False synergy from fluorocarbon left after a purge

Consider a model of SiO₂ etching in which a fluorocarbon dose saturates σ sites per area, one reactant to a site. Dosing ends at t = 0, and the reactant flux then decays as J(t) = J₀ exp(−t/T_p). A purge of length t_p is followed by argon bombardment for a time t_r. Reactant sticks with probability s on bare sites and does not stick on modified ones. Ions quickly clear each modified site, removing n atoms and exposing a bare site. Nothing etches without ions. We seek the extra atoms removed per area by the leftover gas, and write A = n s J₀ T_p.

A wrong attempt

Each reactant that sticks removes n atoms, so one is tempted to sum the flux from the end of dosing to the end of the cycle:

N_wrong = n s ∫ J dt (from 0 to t_p + t_r)
= A[1 − exp(−(t_p + t_r)/T_p)].  (1, wrong)

The symptom

At t_r = 0, equation (1) gives A[1 − exp(−t_p/T_p)] > 0: etching without ions, against the premise. It also grows with t_p and tends to A, although a long purge leaves no gas for the ions to act with.

The faulty line

The lower limit in (1) is at fault. During the purge the surface is still saturated, so arriving reactant finds no bare site. Uptake resumes when the ions start, at t = t_p.

The mended derivation

Let θ be the modified fraction of sites and k the rate at which ions clear a modified site. Then

σ dθ/dt = sJ(1 − θ) − σkθ.

During the purge k = 0 and θ stays at 1. Integrating from t_p to t_p + t_r gives the atoms removed through modified sites:

nσ ∫ kθ dt = nσ[1 − θ(t_p + t_r)] + n s ∫ J(1 − θ) dt.

Quick removal means that k greatly exceeds 1/t_r, 1/T_p and sJ(t_p)/σ. In this limit θ falls to zero at the start of bombardment and stays there. The first term becomes nσ, the self-limited etch, and the second becomes

N_x = n s ∫ J dt (from t_p to t_p + t_r)
= A exp(−t_p/T_p)[1 − exp(−t_r/T_p)].  (2)

This vanishes both for t_r = 0 and for t_p → ∞.

Let sputtering add B atoms per area, independently of the reactant, so that the etch per cycle is E = nσ + N_x + B. The control with the dose alone removes nothing; the control with ions alone has no gas and removes B. Synergy, defined as the fraction of E left after subtracting both controls, is

S = (E − B)/E = nσ/E + N_x/E.

The term N_x/E is false synergy: continuous etching that neither control contains.

The size of the error

Subtracting (2) from (1) leaves A[1 − exp(−t_p/T_p)], the purge-time flux wrongly counted as etching. The ratio is

N_wrong/N_x = [exp(t_p/T_p) − exp(−t_r/T_p)]/[1 − exp(−t_r/T_p)].

Assume the model parameters J₀ = 10¹⁶ cm⁻² s⁻¹, T_p = 2 s, s = 0.1, n = 3, σ = 5 × 10¹⁴ cm⁻² and B = 3 × 10¹⁴ cm⁻². For t_p = 4 s and t_r = 6 s, equation (2) gives N_x = 7.72 × 10¹⁴ cm⁻². Equation (1) gives 5.96 × 10¹⁵ cm⁻², too large by a factor of 7.72 and larger than the model's entire etch per cycle, E = 2.57 × 10¹⁵ cm⁻².

The two results agree only when there is no purge: as t_p grows, N_x decays exponentially and drops below the self-limited etch nσ, while N_wrong creeps up toward A = 6.00 × 10¹⁵ cm⁻². Both are plotted against t_p with t_r = 6 s, T_p = 2 s and the other parameters held at the values above. The gap between the curves is the purge-time flux wrongly counted as etching.

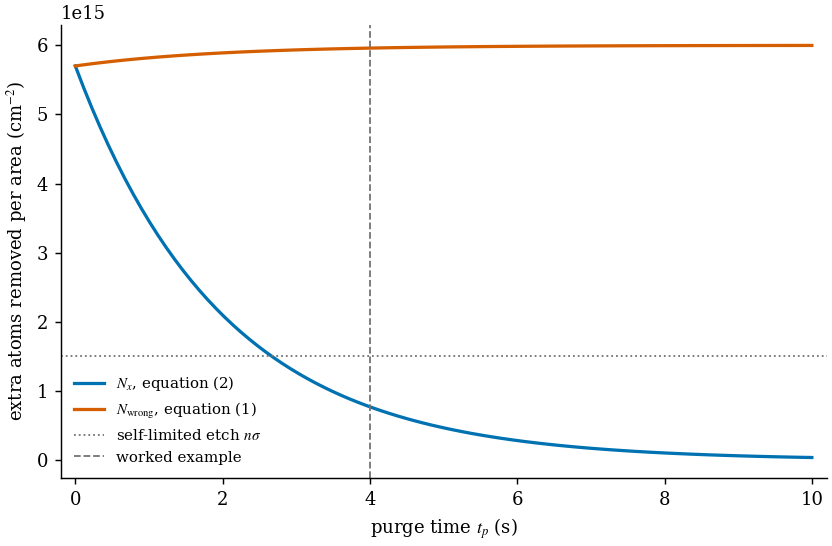

The controls report S = 88.3%, of which 30.0 percentage points are false. Using N_wrong in place of N_x, in E as well, would put the false part at 76.8 points.